# Copper depletion front and incubation time in Al(Cu)

**Statement.** An aluminium wire holds copper partly dissolved and partly bound in precipitates. Let $c_s$ be the dissolved, mobile Cu and $c_{tot}>c_s$ the total Cu, both counted as atoms per volume of wire. The mobile Cu drifts with the electrons at speed $v$. From the end where the electrons enter, a region free of precipitates then spreads. When its edge travels with a fixed profile, its speed is

$$u=\frac{v\,c_s}{c_{tot}} .$$

If Al drift starts when this region reaches the length $L_{dep}$, the incubation time obeys

$$\left(1-\frac{c_s}{c_{tot}}\right)\frac{L_{dep}\,c_{tot}}{v\,c_s}\;\le\; t_{inc}\;\le\;\frac{L_{dep}\,c_{tot}}{v\,c_s},$$

and pure drift without diffusion gives the upper end.

**Conventions and premises.**

- The coordinate $x$ runs along the electron flow. The end $x=0$ lets no atoms through.
- Current density $j$, elementary charge $e$ and effective charge numbers $Z_C$ (Cu) and $Z_A$ (Al) are positive magnitudes. Both electromigration forces point along $+x$.
- Precipitates do not move. They exchange Cu with the solution so fast that the mobile content equals $c_s$ wherever they are present.
- The wire starts uniform, with mobile content $c_s$ and total content $c_{tot}$. Temperature $T$, drift speed $v$ and diffusivity $D$ of the mobile Cu are uniform and constant; $v$ and $D$ are averages over the cross section.
- The wire extends beyond the region considered. "Cleared" means free of precipitates, and $X(t)$ is the length of the cleared section.

## Problem 1. The mobile share from weight fractions

A piece of wire has the total Cu weight fraction $w_{tot}$. Its dissolved Cu, divided by the mass of the whole piece, is $w_s$. Find $c_s/c_{tot}$.

**Solution.** The result is

$$f\equiv\frac{c_s}{c_{tot}}=\frac{w_s}{w_{tot}} .$$

*Proof.* Let the piece have mass $m$ and volume $V$, and let a Cu atom have mass $M$. The piece contains $w_s m/M$ dissolved Cu atoms and $w_{tot}m/M$ Cu atoms in all. Division by $V$ gives $c_s$ and $c_{tot}$. In their ratio $m$, $M$ and $V$ cancel, so no conversion to atomic percent is needed.

## Problem 2. The drift speed of mobile copper

The wire has resistivity $\rho$. Mobile Cu is dilute and feels the uniform force $F=Z_C e\rho j$, treated as the slope of a potential energy $-Fx$. Find $v$.

**Solution.** The result is

$$v=\frac{D F}{k_BT}=\frac{D Z_C e\rho j}{k_BT}.$$

*Proof.* The flux of mobile Cu with local content $c$ is the sum of drift and diffusion,

$$J=v c-D\frac{\partial c}{\partial x}.$$

Consider a section without precipitates and with both ends blocked. In equilibrium the Boltzmann distribution gives $c\propto e^{Fx/k_BT}$, and the flux vanishes. Since $\partial c/\partial x=(F/k_BT)\,c$, the condition $J=0$ requires $v=DF/k_BT$. The ratio

$$\frac{D}{v}=\frac{k_BT}{F}$$

is therefore a length that does not contain the diffusivity.

## Problem 3. The front under pure drift

Leave diffusion out, so that $J=vc$. Find the mobile content behind the edge of the precipitates and the speed of this edge.

**Solution.** The cleared section contains no Cu, and the edge moves at

$$\frac{dX}{dt}=u=\frac{v c_s}{c_{tot}}=f v .$$

*Proof.* Ahead of the edge the mobile content is $c_s$ everywhere. The flux $v c_s$ is uniform there, so as much Cu enters each slice as leaves it, and the total stays at $c_{tot}$.

Let $c_-$ be the content just behind the edge, with $0\le c_-\le c_s$. When the edge advances by $dX$, the Cu in the slice $dX$ falls from $c_{tot}$ to $c_-$ per volume. This loss equals outflow minus inflow during $dt$:

$$(c_{tot}-c_-)\,dX=(v c_s-v c_-)\,dt,
\qquad
\frac{dX}{dt}=v\,\frac{c_s-c_-}{c_{tot}-c_-}.$$

Because $c_s<c_{tot}$, this speed is below $v$ for every permitted $c_-$. Now follow a mobile atom behind the edge backward in time. It recedes at $v$, faster than the edge recedes, so it stays behind the edge until its path meets $x=0$. The blocked end supplies no Cu, hence $c=0$ along every such path. With $c_-=0$ the balance gives $dX/dt=v c_s/c_{tot}$.

The edge is slower than the atoms because the current of mobile atoms $v c_s$ has to carry away the whole store $c_{tot}$.

## Problem 4. The front with diffusion

Restore diffusion. Far from the blocked end, look for a front of fixed shape, with mobile content that falls to zero far behind it. Find its speed and profile.

**Solution.** The speed is again $u=v c_s/c_{tot}$. With $\xi=x-ut$ measured from the edge, the content behind it is

$$c=c_s\,e^{\xi/\ell}\quad(\xi<0),\qquad
\ell=\frac{D}{v-u}=\frac{k_BT}{F\,(1-f)} .$$

*Proof.* Behind the edge there are no precipitates, and conservation of Cu reads

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-v\frac{\partial c}{\partial x}.$$

For $c=c(\xi)$ this becomes $Dc''=(v-u)c'$. Solutions are a constant plus a multiple of $e^{(v-u)\xi/D}$. The content vanishes for $\xi\to-\infty$ and equals $c_s$ at $\xi=0$, which leaves the stated exponential, with $v>u$.

At the edge the mobile content is continuous, while the total jumps by the precipitate content $c_{tot}-c_s$. The flux is $v c_s$ ahead and $v c_s-Dc'(0^-)$ behind. The balance at the edge is

$$(c_{tot}-c_s)\,u=D\,c'(0^-)=(v-u)\,c_s .$$

The terms $-uc_s$ on both sides cancel, and $u=v c_s/c_{tot}$ remains. This is below $v$, as the profile requires.

Diffusion thus leaves the speed of the travelling front unchanged. The precipitate content still ends abruptly, whereas dissolved Cu trails behind over the length $\ell$.

## Problem 5. Bounds on the incubation time

Keep diffusion and start from the blocked end, where the fixed profile of Problem 4 need not have formed. Al drift starts when $X=L_{dep}$. Bound the time $t_{inc}$ at which this happens.

**Solution.** For every value of $D$,

$$t_-\le t_{inc}\le t_+,\qquad
t_+=\frac{L_{dep}c_{tot}}{v c_s},\qquad
t_-=(1-f)\,t_+ .$$

*Proof.* First, the mobile content in the cleared section satisfies $0\le c\le c_s$. By the maximum principle for the drift-diffusion equation, a continuous solution takes its extreme values at the borders $x=0$ and $x=X$; at the start the section has zero length. At $x=X$ the content is $c_s$. At $x=0$ the blocked flux demands $D\,\partial c/\partial x=vc$.

- A maximum above $c_s$ at $x=0$ would have a positive slope, so $c$ would be still larger inside: a contradiction.
- A negative minimum at $x=0$ would have a negative slope, so $c$ would be still lower inside: a contradiction.

Second, the edge does not retreat. Its balance is

$$(c_{tot}-c_s)\frac{dX}{dt}=D\left.\frac{\partial c}{\partial x}\right|_{X^-},$$

and the slope is not negative, since $c$ reaches its largest value $c_s$ at the edge.

Third, count all Cu between $x=0$ and a fixed point ahead of the edge. Nothing enters at $x=0$, and $v c_s t$ atoms per cross-sectional area have left by time $t$. The cleared section has lost its original $c_{tot}X$ except for the dissolved remainder:

$$c_{tot}X=v c_s t+\int_0^X c\,dx,\qquad 0\le\int_0^X c\,dx\le c_sX .$$

Set $X=L_{dep}$ and solve for $t$. An empty section gives $t_+$. A section filled to $c_s$ gives $L_{dep}(c_{tot}-c_s)/(v c_s)=t_-$. The relative width of the interval, $(t_+-t_-)/t_+$, is the mobile share $f$.

## Problem 6. The depletion length and the effect of current

Suppose Al is held in place wherever precipitates remain. In the cleared section it can move, and its stress settles fast compared with the motion of the edge. The section withstands a difference of mean tensile stress up to $\Delta\sigma_c$ between its ends; beyond that, Al drifts. An Al atom has volume $\Omega$ and feels the electromigration force $Z_Ae\rho j$. Find $L_{dep}$ and the dependence of the incubation bounds on $j$.

**Solution.** The results are

$$L_{dep}=\frac{\Omega\,\Delta\sigma_c}{Z_Ae\rho j},\qquad
t_+=\frac{c_{tot}}{c_s}\,
\frac{k_BT\,\Omega\,\Delta\sigma_c}{D Z_C Z_A(e\rho j)^2},\qquad
t_-=(1-f)t_+ .$$

At fixed temperature and fixed material parameters both bounds vary as $j^{-2}$.

*Proof.* Let $\sigma$ be the mean stress, positive in tension. It contributes $-\Omega\sigma$ to the chemical potential of Al, hence a force $\Omega\,\partial\sigma/\partial x$. Before drift starts, the settled section carries no Al flux, and the two forces cancel:

$$\Omega\frac{\partial\sigma}{\partial x}+Z_Ae\rho j=0 .$$

Tension is therefore highest at the blocked end. Integration over the cleared length gives

$$\sigma(0)-\sigma(X)=\frac{Z_Ae\rho j\,X}{\Omega}.$$

This difference reaches $\Delta\sigma_c$ at $X=L_{dep}$. Inserting $L_{dep}$ and the drift speed of Problem 2 into $t_+$ gives the second formula. One factor $1/j$ comes from the length to be cleared, the other from the drift speed.

The depletion length, measured in units of $D/v$, is

$$\frac{L_{dep}}{D/v}=\frac{Z_C}{Z_A}\,\frac{\Omega\,\Delta\sigma_c}{k_BT}.$$

The current density has cancelled. A larger current shortens the diffusive tail and the depletion length in the same proportion.

## Problem 7. Al with 2 weight percent Cu at 250 °C

Apply the results to a model wire of this composition and temperature, at a current density of 10¹⁰ A/m². The model parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| Dissolved Cu, $w_s$ | 0.2 weight percent of the wire |
| Diffusivity of mobile Cu, $D$ | 10⁻¹⁵ m²/s |
| Effective charge number of Cu, $Z_C$ | 5 |
| Effective charge number of Al, $Z_A$ | 4 |
| Resistivity, $\rho$ | 5 × 10⁻⁸ Ω m |
| Atomic volume of Al, $\Omega$ | 0.017 nm³ |
| Stress difference withstood, $\Delta\sigma_c$ | 200 MPa |

Find the front speed, the depletion length and the incubation time. Then find the largest current density for which the lower bound secures 1000 hours.

**Solution.** In this model the front moves at 20.0 nm per hour once its profile is fixed, the depletion length is 10.6 µm, and

$t_{inc}$ lies between 478 and 531 hours.

The largest current density that secures 1000 hours is 6.92 × 10⁹ A/m².

*Proof.* The steps follow the preceding problems.

1. **Mobile share.** Problem 1 gives $f=w_s/w_{tot}=$ 0.10.
2. **Drift speed.** The temperature is 523.15 K. Problem 2 gives $v=$ 200 nm per hour.
3. **Front speed.** Problems 3 and 4 give $u=fv=$ 20.0 nm per hour.
4. **Depletion length.** Problem 6 gives $L_{dep}=$ 10.6 µm.
5. **Incubation time.** The upper bound is $t_+=L_{dep}/u=$ 531 hours. Multiplication by $1-f$ gives $t_-=$ 478 hours.

The tail length of Problem 4 is $\ell=$ 20.0 µm, which exceeds $L_{dep}$. The fixed profile thus has no room to form before Al drift starts, and dissolved Cu remains in the cleared section. The bounds of Problem 5 do not need that profile, so they still hold.

The same formulas at three current densities, with temperature and assumed parameters unchanged, give:

| $j$ (A/m²) | $L_{dep}$ (µm) | $t_-$ (hours) | $t_+$ (hours) |
|---|---|---|---|
| 5 × 10⁹ | 21.2 | 1910 | 2130 |
| 10¹⁰ | 10.6 | 478 | 531 |
| 2 × 10¹⁰ | 5.31 | 120 | 133 |

Doubling the current density divides both bounds by four.

For the required time $t_{req}$, the condition $t_-\ge t_{req}$ and the law $t_-\propto j^{-2}$ give

$$j\le j_0\sqrt{\frac{t_-(j_0)}{t_{req}}},$$

where $j_0$ is the current density of 10¹⁰ A/m². With $t_{req}=$ 1000 hours the right side is 6.92 × 10⁹ A/m².

Up to which current density does the lower bound secure the required 1000 hours? Both bounds are plotted against $j$ for the model wire with 2 weight percent Cu at 250 °C, with all assumed parameters held fixed. The lower bound falls to the required time at 6.92 × 10⁹ A/m², where the upper bound still lies above it.

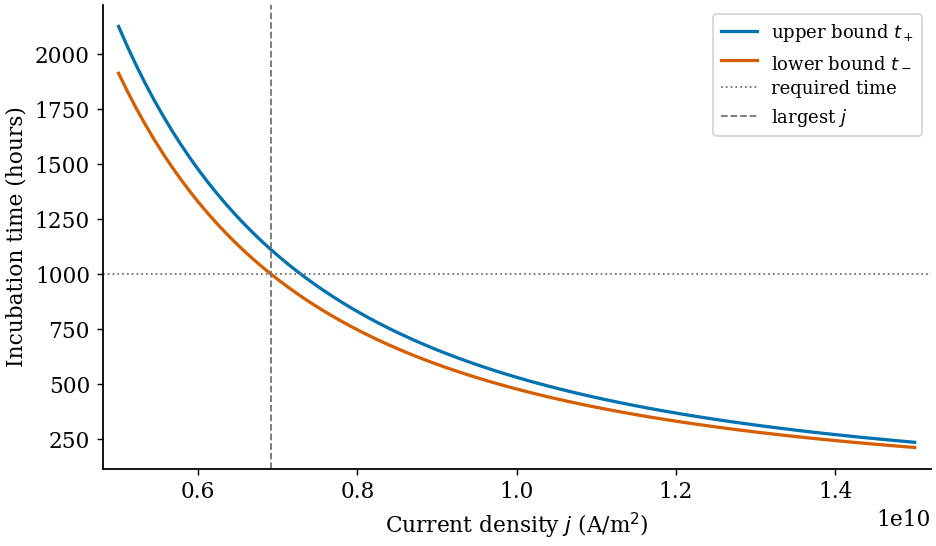

The times are those of the model wire. At fixed $c_s$, $v$ and $L_{dep}$, the upper bound grows in proportion to $c_{tot}$ and the lower bound in proportion to $c_{tot}-c_s$: added Cu that goes into precipitates lengthens the incubation by enlarging the store that the mobile atoms must carry away.